**Spin-active fraction of amphoteric Pb centres**

**Statement**

A Pb centre at the Si–SiO₂ interface is modelled as one silicon dangling orbital that holds zero, one or two electrons. Its donor level is E₁ (+/0), its acceptor level is E₂ (0/−), and the Fermi level at the interface is EF. In thermal equilibrium at temperature T, the fraction of centres that carry an unpaired spin is

f₀ = 2 / [2 + exp((E₁ − EF)/kT) + exp((EF − E₂)/kT)].  (1)

As a function of EF, this fraction has a single maximum, at the midpoint of the two levels:

EF = Em = (E₁ + E₂)/2,  f₀,max = 1 / [1 + exp(−U/2kT)],  U = E₂ − E₁.  (2)

At the same Fermi level the mean charge of the centre is zero. If U > 0, more than half of the centres are spin-active in a window of Fermi levels centred on Em, with the width

Δ = U + 2kT ln[1 + √(1 − exp(−U/kT))].  (3)

**Conventions and premises**

Pb is the label of the defect and does not stand for the element lead. The symbol k is the Boltzmann constant and e is the elementary charge. E₁, E₂ and EF are electron energies measured from the silicon valence edge at the interface. EF is the actual value there, with all band bending included.

1. The centres are identical and independent of one another. Each exchanges electrons with the silicon, which acts as a reservoir at temperature T and electrochemical potential EF.
2. Each charge state has one energy, that of its lowest electronic configuration with the surrounding atoms relaxed: W₊ for the empty orbital, W₀ for one electron, W₋ for two electrons. Excited configurations are left out.
3. The factors from lattice vibrations are equal in the three charge states, so they cancel in every ratio of probabilities.
4. There is no magnetic field, so the two spin directions of the neutral state have the same energy.
5. The levels are differences of these energies and contain no degeneracy factor:

E₁ = W₀ − W₊,  E₂ = W₋ − W₀.  (4)

"Spin-active" means that the centre has an unpaired electron. It does not mean that the spins of different centres are aligned.

**Proof of the fraction**

*Step 1: the microstates.* The orbital has four microstates: empty, one electron with spin up, one electron with spin down, and two electrons. The doubly occupied orbital is a single state, because the Pauli principle requires two electrons in the same orbital to have opposite spins, and they then form a singlet. The empty and the doubly occupied orbital therefore have no unpaired spin. The neutral centre has spin 1/2 and two microstates. The spin-active fraction is thus the probability of the neutral state.

*Step 2: the weights.* By the grand canonical distribution, a microstate with energy W and N electrons has a probability proportional to exp[−(W − N EF)/kT]. Adding the microstates of each charge state gives the weights

w₊ = exp(−W₊/kT),
w₀ = 2 exp[−(W₀ − EF)/kT],
w₋ = exp[−(W₋ − 2EF)/kT].

*Step 3: the ratios.* Divide all three weights by exp[−(W₀ − EF)/kT], which leaves the probabilities unchanged. The neutral weight becomes 2. With the definitions (4), the other two become

A = exp[(W₀ − W₊ − EF)/kT] = exp[(E₁ − EF)/kT],
B = exp[−(W₋ − W₀ − EF)/kT] = exp[(EF − E₂)/kT].

*Step 4: normalisation.* The three probabilities add up to 1, so that

f₊ = A/(2 + A + B),  f₀ = 2/(2 + A + B),  f₋ = B/(2 + A + B).  (5)

The middle expression is equation (1). Because the centres are identical, this probability is also the expected fraction of all centres that are neutral. ∎

**Proof of the maximum**

The fraction f₀ is largest where A + B is smallest. The product

AB = exp[(E₁ − E₂)/kT] = exp(−U/kT)

does not depend on EF. Since A and B are positive,

A + B = 2√(AB) + (√A − √B)² ≥ 2 exp(−U/2kT).

Equality requires A = B, hence E₁ − EF = EF − E₂, which gives EF = (E₁ + E₂)/2. This is the single maximum. Putting the smallest value of A + B into equation (1) gives the height in equation (2). ∎

The argument did not use the sign of U. The height exceeds 1/2 if U > 0, equals 1/2 if U = 0, and is below 1/2 if U < 0.

**Charge and slope**

The mean charge of a centre in units of e is q = f₊ − f₋. From the definitions of A and B, dA/dEF = −A/kT and dB/dEF = B/kT. Differentiating the logarithm of f₀ = 2/(2 + A + B) therefore gives

kT d(ln f₀)/dEF = (A − B)/(2 + A + B) = q.  (6)

The spin-active fraction rises with EF where the centre is positive on average, and falls where it is negative on average. At the maximum q = 0, which proves the statement about the charge. Since q lies between −1 and 1, a shift of EF by kT changes f₀ by less than a factor exp(1).

**Proof of the window**

Let x = EF − Em. Since E₁ = Em − U/2 and E₂ = Em + U/2,

A = exp(−U/2kT) exp(−x/kT),  B = exp(−U/2kT) exp(x/kT).

Their sum is 2 exp(−U/2kT) cosh(x/kT), and equation (1) becomes

f₀ = 1 / [1 + exp(−U/2kT) cosh(x/kT)].  (7)

This form is even in x, so the fraction is symmetric about Em. It equals 1/2 where cosh(x/kT) = exp(U/2kT). For U > 0 the right side exceeds 1, and there are two solutions, x = ±Δ/2, with

Δ = 2kT arcosh[exp(U/2kT)].

Using arcosh y = ln[y + √(y² − 1)] and taking the factor exp(U/2kT) out of the logarithm gives equation (3). Between the two solutions cosh(x/kT) is smaller than exp(U/2kT), so f₀ > 1/2 there. ∎

The square root in equation (3) lies between 0 and 1. Hence U < Δ < U + 2kT ln 2: the window is wider than the separation of the levels, by less than 2kT ln 2.

**Meaning of the levels**

At EF = E₁ the weights of the positive and the neutral state are 1 and 2, so the two states are not equally probable. They become so when A = 2, that is, at EF = E₁ − kT ln 2. The neutral and the negative state are equally probable when B = 2, at EF = E₂ + kT ln 2.

Let these two points of equal probability be called E₁* and E₂*. Then A = 2 exp[(E₁* − EF)/kT] and B = 2 exp[(EF − E₂*)/kT], and equation (1) reads

f₀ = 1 / [1 + exp((E₁* − EF)/kT) + exp((EF − E₂*)/kT)].

The factor 2 has moved into the levels. Their midpoint is unchanged, because the two shifts are equal and opposite.

**Numerical illustration: Pb centres on Si(111)**

The temperature is 300 K, so kT = 25.9 meV. The assumed levels are E₁ = 0.3 eV and E₂ = 0.8 eV above the valence edge. Their separation is U = 0.500 eV and their midpoint is Em = 0.550 eV. Equations (5) give the following probabilities at four chosen Fermi levels.

- EF = 0.2 eV: f₊ = 0.960, f₀ = 0.0401, f₋ = 1.67 × 10⁻¹²
- EF = E₁: f₊ = 0.333, f₀ = 0.667, f₋ = 1.33 × 10⁻⁹
- EF = Em: f₊ = 3.16 × 10⁻⁵, f₀ = 0.99994, f₋ = 3.16 × 10⁻⁵
- EF = 0.9 eV: f₊ = 1.67 × 10⁻¹², f₀ = 0.0401, f₋ = 0.960

At the maximum, a share of 6.31 × 10⁻⁵ of the centres is charged, half of it positive and half negative. The first and the last Fermi level are equally far from Em, so they give the same spin-active fraction, with the positive and negative probabilities exchanged.

By equation (3) the window has the width Δ = 0.536 eV. It extends from 0.282 eV to 0.818 eV above the valence edge. With the silicon band gap of 1.12 eV at 300 K (compiled value, Wing 2021), the whole window lies inside the gap and covers 47.8 % of it.

Which charge state prevails as the Fermi level moves through the gap? The three probabilities of equations (5) are plotted against EF for T = 300 K, E₁ = 0.3 eV and E₂ = 0.8 eV, with vertical lines at the edges of the window. The spin-active fraction forms a broad plateau close to 1 between the edges, and it gives way to the positive state below the window and to the negative state above it.

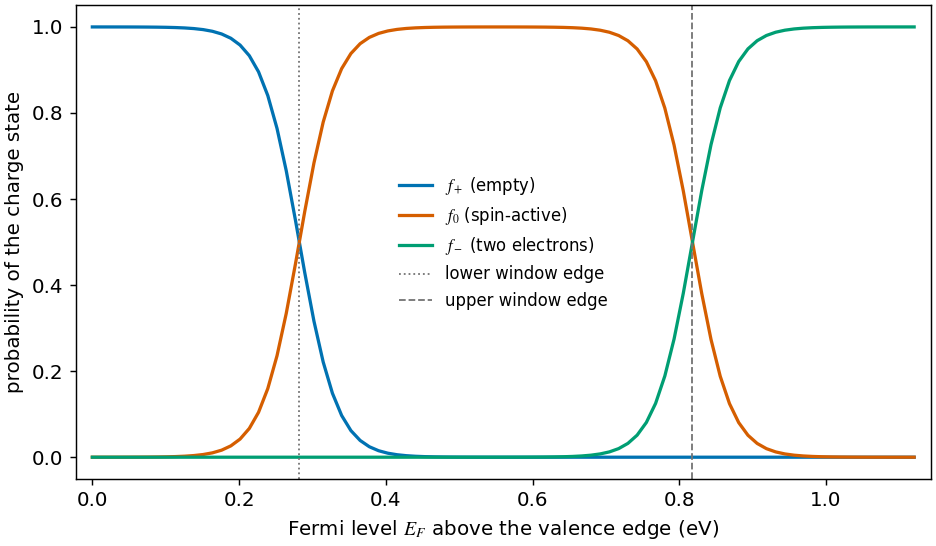

For an assumed total density of 1.0 × 10¹² cm⁻² Pb centres, the density of unpaired spins at EF = 0.2 eV is 4.01 × 10¹⁰ cm⁻². The mean charge per centre is then 0.960 e, and the centres contribute an interface charge of 0.00154 C/m². At EF = Em the same centres have a spin density of 9.9994 × 10¹¹ cm⁻² and no net charge. These results belong to the model with the assumed levels and density.